# Cycling between singlet and triplet: yields of a TADF emitter

In thermally activated delayed fluorescence (TADF), a triplet exciton can return to the emitting singlet level and fluoresce from there. This guide derives the delayed-to-prompt ratio, the electroluminescence yield and the rate constant of the return step. At each **Pause**, cover the text below and write down your prediction.

## 1. Premises and notation

1. An exciton is either in the singlet level, with population $S$, or in the triplet level, with population $T$. The three triplet sublevels share the same rate constants and count as one population.
2. All processes are first order with constant rate constants. Exciton–exciton and exciton–charge reactions are left out.
3. The singlet decays by fluorescence ($k_r$), by nonradiative loss ($k_n$) and by intersystem crossing to the triplet ($k_{ISC}$).
4. The triplet decays by reverse intersystem crossing ($k_{RISC}$) and by all other routes together ($k_t$). Light emitted through $k_t$ is not counted in the yields.
5. The constants $k_r$, $k_{ISC}$ and $k_{RISC}$ are positive; $k_n$ and $k_t$ may be zero.

The total decay constants are

$$K_S=k_r+k_n+k_{ISC},\qquad K_T=k_{RISC}+k_t .$$

An exciton that enters the singlet at time zero is still there, without having left, with probability $e^{-K_S t}$. The probability that it leaves by intersystem crossing is therefore

$$\Phi_{ISC}=\int_0^\infty k_{ISC}\,e^{-K_S t}\,dt=\frac{k_{ISC}}{K_S}.$$

The same integral for the other channels gives

$$\Phi_{PF}=\frac{k_r}{K_S},\qquad \Phi_{RISC}=\frac{k_{RISC}}{K_T}.$$

Here $\Phi_{PF}$ is the prompt yield: the probability that an exciton created as a singlet fluoresces without ever having been a triplet. The delayed yield $\Phi_{DF}$ counts the photons from excitons that were created as singlets and visited the triplet at least once.

## 2. Summing the cycles

**Pause.** An exciton starts as a singlet. What is the probability that it completes one round trip through the triplet, and what is the probability that it fluoresces after exactly $m$ round trips?

A round trip needs one crossing in each direction. Since the rate constants do not depend on the exciton's past, the probabilities multiply:

$$x=\Phi_{ISC}\,\Phi_{RISC}.$$

After $m$ round trips the exciton is again a singlet and fluoresces on that visit with probability $\Phi_{PF}$. The requested probability is $\Phi_{PF}\,x^m$.

Because $k_r>0$, we have $\Phi_{ISC}<1$; also $\Phi_{RISC}\le 1$. Hence $0<x<1$ and the geometric series converges:

$$\Phi_{DF}=\Phi_{PF}\sum_{m=1}^{\infty}x^m=\Phi_{PF}\frac{x}{1-x}.$$

Division by $\Phi_{PF}$ gives the first result:

$$\boxed{\frac{\Phi_{DF}}{\Phi_{PF}}=\frac{\Phi_{ISC}\Phi_{RISC}}{1-\Phi_{ISC}\Phi_{RISC}}}\tag{1}$$

Adding the term $m=0$ gives the total photoluminescence yield for excitation into the singlet:

$$\Phi_{PL}=\Phi_{PF}+\Phi_{DF}=\frac{\Phi_{PF}}{1-x}.\tag{2}$$

## 3. Electrical excitation

Two further premises are needed. Every injected electron–hole pair forms one exciton, and spin-independent formation populates the four spin states equally, so that 1/4 of the excitons start as singlets and 3/4 as triplets. The internal quantum efficiency (IQE) is the number of fluorescence photons generated inside the device per injected pair.

**Pause.** A singlet start yields $\Phi_{PL}$. By which factor does the yield change for a triplet start?

A triplet must first reach the singlet, which happens with probability $\Phi_{RISC}$. From then on its future is that of an exciton created as a singlet. Its yield is $\Phi_{RISC}\Phi_{PL}$. Weighting both starts gives

$$\boxed{\mathrm{IQE}=\frac{\Phi_{PF}\left(\tfrac14+\tfrac34\Phi_{RISC}\right)}{1-\Phi_{ISC}\Phi_{RISC}}}\tag{3}$$

The balance equations provide an independent check. Let $G$ excitons form per unit time. In the steady state,

$$0=\tfrac14G-K_SS+k_{RISC}T,\qquad 0=\tfrac34G+k_{ISC}S-K_TT.$$

The second equation gives $T=(\tfrac34G+k_{ISC}S)/K_T$. Inserted into the first, it gives

$$K_SS=\tfrac14G+\Phi_{RISC}\left(\tfrac34G+k_{ISC}S\right).$$

With $k_{ISC}=\Phi_{ISC}K_S$, collecting the terms in $S$ leads to

$$K_SS\,(1-x)=G\left(\tfrac14+\tfrac34\Phi_{RISC}\right).$$

The photon rate per injected pair is $k_rS/G$, which reproduces (3).

## 4. The two decay constants

After a short pulse that creates singlets, with $S(0)=1$ and $T(0)=0$, the populations obey

$$\frac{dS}{dt}=-K_SS+k_{RISC}T,\qquad \frac{dT}{dt}=k_{ISC}S-K_TT.$$

Inserting solutions proportional to $e^{-\lambda t}$ gives the condition

$$(K_S-\lambda)(K_T-\lambda)=k_{ISC}k_{RISC}.\tag{4}$$

Its roots are

$$k_{p,d}=\tfrac12\left[K_S+K_T\pm\sqrt{(K_S-K_T)^2+4k_{ISC}k_{RISC}}\right],$$

with the plus sign for the fast constant $k_p$ and the minus sign for the slow constant $k_d$.

**Pause.** Find the sum and the product of the roots without using the square root.

Expanding (4) and reading off the coefficients gives

$$k_p+k_d=K_S+K_T,\qquad k_pk_d=K_SK_T-k_{ISC}k_{RISC}=K_SK_T(1-x).\tag{5}$$

Sum and product are positive, so both roots are positive. Now write (1) in terms of rate constants:

$$\frac{\Phi_{DF}}{\Phi_{PF}}=\frac{x}{1-x}=\frac{k_{ISC}k_{RISC}}{K_SK_T(1-x)}=\frac{k_{ISC}k_{RISC}}{k_pk_d}.$$

Solving for the return constant gives

$$\boxed{k_{RISC}=\frac{k_pk_d}{k_{ISC}}\,\frac{\Phi_{DF}}{\Phi_{PF}}}\tag{6}$$

No approximation was made: with the yields defined by counting cycles, (6) follows from the premises for any separation of the two decay constants.

## 5. Where well-separated rates enter

A measured decay curve is resolved into two exponentials, not into cycle numbers.

**Pause.** Is the area under the fast exponential the same as the prompt yield?

Prompt photons come from excitons that have never left the singlet, a group that decays as $e^{-K_St}$. The fast exponential decays as $e^{-k_pt}$. To compare the constants, set $\lambda=K_S$ in the polynomial $(K_S-\lambda)(K_T-\lambda)-k_{ISC}k_{RISC}$. Its value is negative there, so $K_S$ lies between the roots, and $k_p>K_S$. The two groups differ. The same argument with $\lambda=K_T$ gives $k_d<K_T<k_p$.

To find the areas, write $S=A_pe^{-k_pt}+A_de^{-k_dt}$. The initial conditions $S(0)=1$ and $S'(0)=-K_S$ require

$$A_p+A_d=1,\qquad k_pA_p+k_dA_d=K_S.$$

Hence $A_p=(K_S-k_d)/(k_p-k_d)$ and $A_d=(k_p-K_S)/(k_p-k_d)$. With the sum rule in (5),

$$A_p=\frac{k_p-K_T}{k_p-k_d},\qquad A_d=\frac{K_T-k_d}{k_p-k_d}.$$

Each exponential has the area $A/k$, so the ratio of slow to fast area is

$$\rho=\frac{A_d/k_d}{A_p/k_p}=\frac{k_p\,(K_T-k_d)}{k_d\,(k_p-K_T)}.$$

Equation (4) at $\lambda=k_d$, together with $K_S-k_d=k_p-K_T$, gives

$$K_T-k_d=\frac{k_{ISC}k_{RISC}}{k_p-K_T}.$$

Substitution then yields

$$\rho=\frac{k_{ISC}k_{RISC}}{k_pk_d}\,\frac{k_p^2}{(k_p-K_T)^2}=\frac{\Phi_{DF}}{\Phi_{PF}}\left(1-\frac{K_T}{k_p}\right)^{-2}.\tag{7}$$

The area ratio exceeds the ratio of the yields. If $K_T/K_S\to0$, then $K_T/k_p\to0$ because $k_p>K_S$, and the correction factor tends to 1. This is the condition of well-separated rates under which $\rho$ may replace $\Phi_{DF}/\Phi_{PF}$ in (6).

One input remains. The decay curve depends on the two crossing constants through $K_S$, $K_T$ and the product $k_{ISC}k_{RISC}$. A further premise that fixes $k_{ISC}$ splits this product. If $k_n=0$, for example, then $k_{ISC}=K_S-k_r=K_S(1-\Phi_{PF})$.

## 6. Illustration: a two-level model of DMAC-TRZ

Take a model emitter that represents DMAC-TRZ by two levels with a small singlet–triplet gap $\Delta$. The gap and the rate constants below are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---:|---|
| temperature | 300 K | given |
| $\Delta$ | 50 meV | assumed |
| $k_r$ | 1.5 × 10⁷ s⁻¹ | assumed |
| $k_n$ | 10⁶ s⁻¹ | assumed |
| $k_{ISC}$ | 2 × 10⁷ s⁻¹ | assumed |
| $k_t$ | 5 × 10⁴ s⁻¹ | assumed |

The gap is smaller than $2k_BT_{\mathrm{abs}}$, where $T_{\mathrm{abs}}$ is the temperature. To obtain $k_{RISC}$, assume detailed balance between the levels and equal vibrational partition functions. If the two crossings alone acted, equilibrium would require $k_{ISC}S=k_{RISC}T$ with $T/S=3e^{\Delta/k_BT_{\mathrm{abs}}}$, where 3 is the triplet degeneracy. Therefore

$$k_{RISC}=\frac{k_{ISC}}{3}\,e^{-\Delta/k_BT_{\mathrm{abs}}},$$

which gives 9.64 × 10⁵ s⁻¹.

**Pause.** Will this model emit more prompt or more delayed photons after optical excitation? Estimate $x$ first.

The branching probabilities are $\Phi_{PF}=$ 0.417, $\Phi_{ISC}=$ 0.556 and $\Phi_{RISC}=$ 0.951. They give $x=$ 0.528. Since $x$ exceeds 1/2, equation (1) makes the delayed part the larger one: $\Phi_{DF}/\Phi_{PF}=$ 1.12. The total photoluminescence yield is 0.883.

Equation (3) gives

**IQE = 0.850.**

Without the return step, $x=0$ and the IQE would be $\Phi_{PF}/4=$ 0.104.

The losses can be counted too. Per injected pair, the mean number of visits to the singlet is $(\tfrac14+\tfrac34\Phi_{RISC})/(1-x)$, and to the triplet $(\tfrac34+\tfrac14\Phi_{ISC})/(1-x)$. Multiplying by the loss probabilities per visit, $k_n/K_S$ and $k_t/K_T$, gives a singlet loss of 0.0567 and a triplet loss of 0.0929. Together with the IQE they add up to 1, as conservation of excitons demands.

Where do the excitons end up if the gap is wider or narrower? The plot shows the IQE and the two losses against $\Delta$ at 300 K, with $k_r$, $k_n$, $k_{ISC}$ and $k_t$ held at their values in the table and $k_{RISC}$ following from detailed balance. As the gap widens, the triplet loss overtakes the IQE, which falls towards its value without the return step, while the singlet loss stays small throughout.

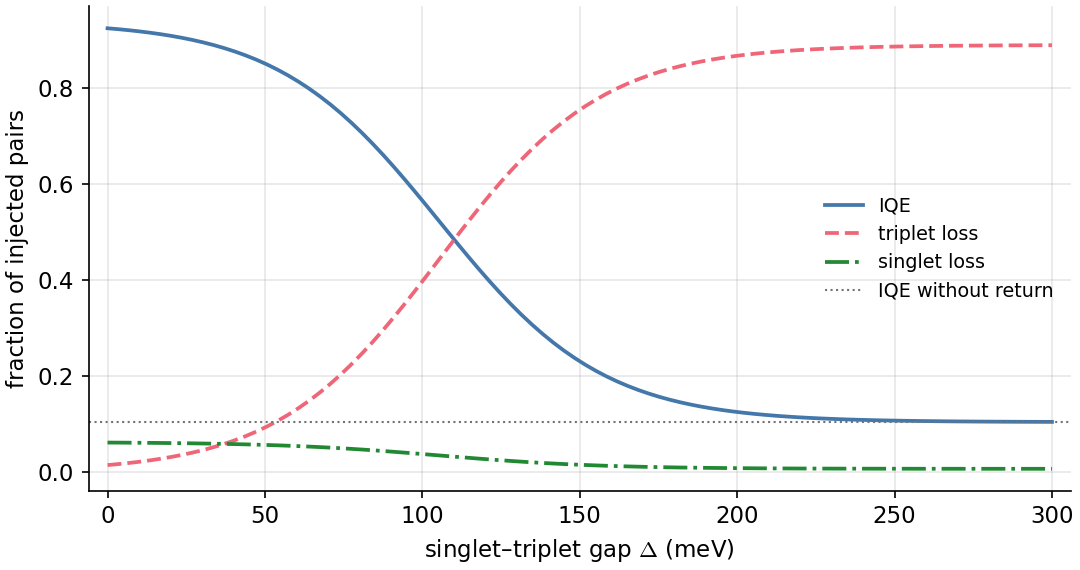

Finally, consider the decay curve. Its time constants are $1/k_p=$ 27.4 ns and $1/k_d=$ 2.12 µs. With the cycle yields, (6) returns the value of $k_{RISC}$ found above. With the area ratio $\rho$ in place of $\Phi_{DF}/\Phi_{PF}$, it returns 1.02 × 10⁶ s⁻¹, which is too large by 5.8 percent, the excess given by (7).